**Real part, sum rules and band-edge corrections of a lead self-energy**

An electrode does two things to a molecular level: it broadens the level by Γ(E) and shifts it by Re Σ(E). The derivation below obtains the shift from the broadening, fixes the area under Γ(E), and evaluates both for an electrode with a finite band. It ends with a level between two n-doped silicon electrodes.

**1. Premises and conventions**

- Electrons do not interact. The orbital basis is orthonormal.
- The molecule contributes one level |0⟩ of energy ε₀. The isolated electrode has a Hermitian Hamiltonian H_L with eigenvalues ε_k, all within a bounded energy range.
- The row vector V holds the matrix elements of the full Hamiltonian between |0⟩ and the electrode states. In the eigenbasis of H_L its entries are V_k. The sum VV† = Σ_k |V_k|² is finite.
- The retarded functions are taken at z = E + iη with η > 0. The electrode is first made infinitely large, so that its levels merge into bands, and then η → 0.
- Σ(E) is the retarded self-energy, Λ(E) = Re Σ(E) is the level shift, and Γ(E) = −2 Im Σ(E) is the broadening. All three are energies.
- P before an integral denotes the Cauchy principal value.

**2. Eliminating the electrode**

The full Hamiltonian in block form is

H = [ ε₀ , V ; V† , H_L ].

Let G be the element of (z − H)⁻¹ on the level, and let g be the column that connects the electrode to the level. The first column of (z − H)(z − H)⁻¹ = 1 gives two equations:

(z − ε₀) G − V g = 1
−V† G + (z − H_L) g = 0

For η > 0 the matrix z − H_L is invertible, because H_L has real eigenvalues. The second equation therefore gives g = (z − H_L)⁻¹ V† G. Inserting this in the first gives

G(z) = 1 / [z − ε₀ − Σ(z)], with Σ(z) = V (z − H_L)⁻¹ V†.

In the eigenbasis of H_L the self-energy is a sum of simple fractions:

Σ(z) = Σ_k |V_k|² / (z − ε_k).   (A)

**3. From the sum to an integral over Γ**

At z = E + iη each fraction splits as

1/(x + iη) = x/(x² + η²) − iη/(x² + η²), with x = E − ε_k.

The function η/(x² + η²) has area π for every η > 0 and contracts to x = 0 as η → 0, so it tends to πδ(x). The imaginary part of (A) then gives

Γ(E) = 2π Σ_k |V_k|² δ(E − ε_k).   (B)

Γ(E) is thus 2π times the density of electrode states, each weighted by its coupling to the level. No occupation factor appears in it. With (B), the sum (A) becomes

Σ(z) = ∫ dE′/(2π) · Γ(E′)/(z − E′).   (C)

For a large electrode, (B) merges into a piecewise smooth function, and (C) keeps its form.

**4. The Kramers-Kronig relation**

The real part of (C) at z = E + iη is

Re Σ(E + iη) = ∫ dE′/(2π) · Γ(E′) (E − E′)/[(E − E′)² + η²].

The kernel is odd in E − E′. Pairing the points E′ = E − s and E′ = E + s gives

Re Σ(E + iη) = ∫₀^∞ ds/(2π) · [Γ(E − s) − Γ(E + s)] · s/(s² + η²).

Let Γ be differentiable at E. The bracket then vanishes at least as fast as s for small s. The integrand is bounded in magnitude by |Γ(E − s) − Γ(E + s)|/(2πs), which is integrable because Γ has bounded support. By dominated convergence the limit η → 0 may be taken under the integral, where s/(s² + η²) becomes 1/s. The result is the principal-value integral:

Λ(E) = P ∫ dE′/(2π) · Γ(E′)/(E − E′).   (D)

The sign in (D) has a direct reading. Electrode states below E contribute positively and push the level up. Electrode states above E push it down.

Equation (D) is linear in Γ. Two electrodes with no direct coupling between them make H_L block diagonal, so their self-energies add, and so do their Γ and their Λ. Separate bands of one electrode add in the same way.

**5. Moments of the broadening**

Multiply (B) by Eⁿ/(2π) and integrate over all energies. Each delta function returns ε_kⁿ, so

M_n = ∫ dE/(2π) · Eⁿ Γ(E) = Σ_k |V_k|² ε_kⁿ = V H_Lⁿ V†.   (E)

The case n = 0 is the sum rule

∫ dE/(2π) · Γ(E) = VV†.   (F)

The area under Γ is fixed by the coupling elements alone. Changing H_L at fixed V redistributes Γ in energy and leaves the area unchanged.

The moments also govern Σ far from the bands. For |z| larger than every |ε_k|, the geometric series 1/(z − ε_k) = Σ_n ε_kⁿ/zⁿ⁺¹ converges, and (A) gives

Σ(z) = M₀/z + M₁/z² + M₂/z³ + …

For several molecular levels, V becomes a matrix and |V_k|² is replaced by the matrix v_k v_k†, where v_k is the k-th column of V. Then Γ = i(Σ − Σ†), and Λ is the Hermitian part (Σ + Σ†)/2. Relations (D) to (F) hold element by element.

**6. The flat band**

Take Γ(E) = Γ₀ for |E| < D and zero elsewhere, with energy measured from the band centre. At finite η the integral is elementary, because x/(x² + η²) is the derivative of ½ ln(x² + η²):

Re Σ(E + iη) = (Γ₀/4π) ln{ [(E + D)² + η²] / [(E − D)² + η²] }.

For E ≠ ±D the limit η → 0 gives

Λ(E) = (Γ₀/2π) ln |(E + D)/(E − D)|.   (G)

Its slope, inside and outside the band, is

dΛ/dE = (Γ₀/2π) [1/(E + D) − 1/(E − D)] = (Γ₀/π) · D/(D² − E²).   (H)

For |E| < D the logarithm expands as

Λ(E) = (Γ₀/π) [E/D + E³/(3D³) + …].

The shift vanishes at the band centre. At distances |E| up to Γ₀ from it, the leading term of Λ is at most Γ₀ · Γ₀/(πD). Relative to Γ₀, the corrections to the wide-band form Σ = −iΓ₀/2 are therefore of order Γ₀/D.

The sum rule (F) gives VV† = Γ₀D/π. The wide-band limit D → ∞ at fixed Γ₀ thus requires VV† to grow without bound.

**7. The factor Z inside the band**

On the real axis the level's Green's function is

G(E) = 1 / [E − ε₀ − Λ(E) + iΓ(E)/2].

Define the resonance energy E_r by E_r − ε₀ − Λ(E_r) = 0. Let Γ and dΛ/dE be nearly constant over the width of the resonance, and let dΛ/dE be smaller than 1. To first order in E − E_r the real part of the denominator is (E − E_r)(1 − dΛ/dE). Dividing numerator and denominator by 1 − dΛ/dE gives

G(E) ≈ Z / [E − E_r + iZΓ/2], with Z = 1/(1 − dΛ/dE) at E = E_r.   (I)

The full width at half maximum of |G|² is ZΓ. For a level at the centre of the flat band, with Γ₀ < πD, equation (H) gives

Z = 1/[1 − Γ₀/(πD)] = 1 + Γ₀/(πD) + …

This Z exceeds 1, so it cannot be a probability. The total weight of the level is nevertheless 1. The spectral function A = −2 Im G obeys ∫ A dE/(2π) = 1, because the eigenstates of H are complete. The Lorentzian (I) applies inside the band, and its tails beyond ±D are absent. The part that remains is

Z [1 − (2/π) arctan(ZΓ₀/(2D))] = [1 + Γ₀/(πD)] [1 − Γ₀/(πD)] + … = 1 + terms of order (Γ₀/D)².

The gain in Z and the loss of the tails cancel to first order.

**8. The factor Z outside the band**

Where Γ vanishes around E, equation (D) may be differentiated under the integral:

dΛ/dE = −∫ dE′/(2π) · Γ(E′)/(E − E′)² < 0.

Hence 0 < Z < 1. A solution E_b of E − ε₀ = Λ(E) in such a region is a bound state, and G has a pole there with residue Z. The expansion of G in eigenstates of H shows that this residue is the probability of finding the bound electron on the level.

The flat band with |ε₀| < D has one bound state above the band. There Λ falls from +∞ at the edge to 0 at infinity while E − ε₀ rises without bound, so the two curves cross once. The mirrored argument gives one bound state below the band.

For ε₀ = 0, write E_b = D + δ with δ ≪ D. The condition D ≈ (Γ₀/2π) ln(2D/δ) gives

δ ≈ 2D exp(−2πD/Γ₀), with weight Z ≈ 2πδ/Γ₀.

This weight vanishes faster than any power of Γ₀/D as Γ₀/D → 0, so the first-order balance of section 7 is unaffected.

**9. A semiconductor electrode**

A flat block of height Γ₀ between energies a and b is the band of section 6 with its centre moved to (a + b)/2 and D = (b − a)/2. Equation (G) then reads

Λ(E) = (Γ₀/2π) ln |(E − a)/(E − b)|.

Measure energy from the conduction-band edge. Let the conduction band extend from 0 to W and the valence band from −E_g − W to −E_g, both with the same Γ₀. By linearity, for 0 < E < W,

Λ(E) = (Γ₀/2π) { ln[E/(W − E)] + ln[(E + E_g + W)/(E + E_g)] }   (J)

dΛ/dE = (Γ₀/2π) [1/E + 1/(W − E) + 1/(E + E_g + W) − 1/(E + E_g)].   (K)

As E approaches the conduction-band edge, the first term of (K) dominates, since the other three stay finite. The parameter that controls Z is then Γ₀/(2πE), set by the distance to the edge, and no longer Γ₀/D.

**10. Illustration: a molecular level between n-doped silicon electrodes**

The silicon gap is E_g = 1.12 eV (compiled value, 300 K, listed by Dahvyd Wing 2021). Everything else describes a model junction at zero bias with identical electrodes. Each electrode is assumed to have the two flat blocks of section 9, with an assumed width W = 6 eV per band. The assumed broadenings are Γ_L = 10 meV and Γ_R = 10 meV, so that Γ₀ = Γ_L + Γ_R = 20.0 meV. The uncoupled level is assumed to lie ε₀ = 200 meV above the conduction-band edge. The n-type doping is assumed to set the occupation of the bands and to leave Γ(E) and the straight band edges unchanged. Since Γ(E) contains no occupation factor, the doping density does not enter the numbers below.

**Coupling strength.** The two blocks have a total area of 2WΓ₀, so (F) gives VV† = Γ₀W/π. Its square root is 195 meV.

**Resonance position.** Solving E_r = ε₀ + Λ(E_r) with (J) gives E_r = 194.7 meV. The conduction band contributes −10.8 meV to the shift and the valence band contributes +5.46 meV. The net shift is −5.34 meV, towards the conduction-band edge. The two bands act in opposite directions, as the sign rule of section 4 requires for a level with most of the conduction band above it and the valence band below it.

**Width.** Equation (K) gives dΛ/dE = 0.0149 at the resonance, hence Z = 1.015 and a width ZΓ₀ = 20.30 meV. Locating the two half-maximum energies directly from (J), without linearising, gives 20.30 meV. The band-centre estimate Γ₀/(πD) with D = W/2 would be 0.00212, which is smaller than the slope found here by a factor of 7.0. The difference comes from the nearby band edge.

**Transmission.** For one non-interacting level between two electrodes, the Caroli formula gives T(E) = Γ_L Γ_R |G(E)|². With Γ_L = Γ_R = Γ₀/2 this becomes

T(E) = (Γ₀/2)² / { [E − ε₀ − Λ(E)]² + (Γ₀/2)² }.

The transmission reaches 1 at E = E_r. At the uncoupled energy E = ε₀ it equals 1/[1 + (2Λ(ε₀)/Γ₀)²] = 0.783, whereas the wide-band form with Λ = 0 would give 1 there. In this model junction the finite bands change the width by 1.5 % and displace the peak by 27 % of Γ₀. The displacement is the larger of the two corrections.

How far do the finite bands move the transmission peak from its wide-band position? The plot compares T(E) with Λ(E) from (J) and with Λ = 0, for Γ_L = Γ_R = 10 meV, ε₀ = 200 meV, W = 6 eV and E_g = 1.12 eV. With the finite bands the peak lies at 194.7 meV, below ε₀, while its width is almost the same as in the wide-band form.

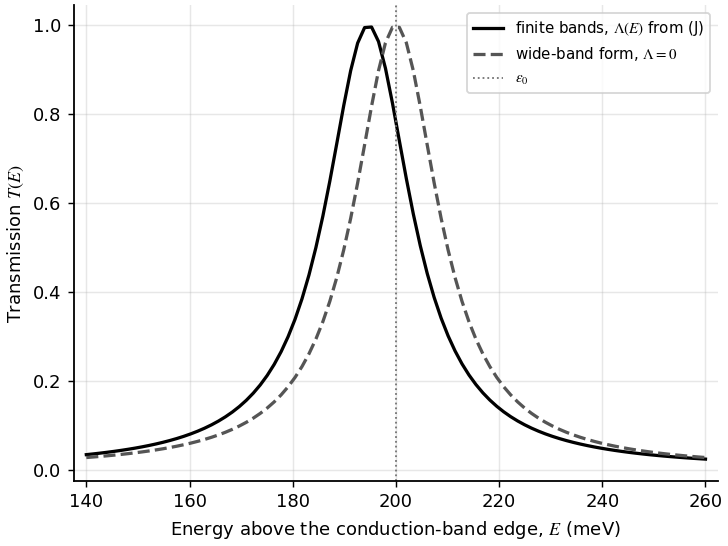

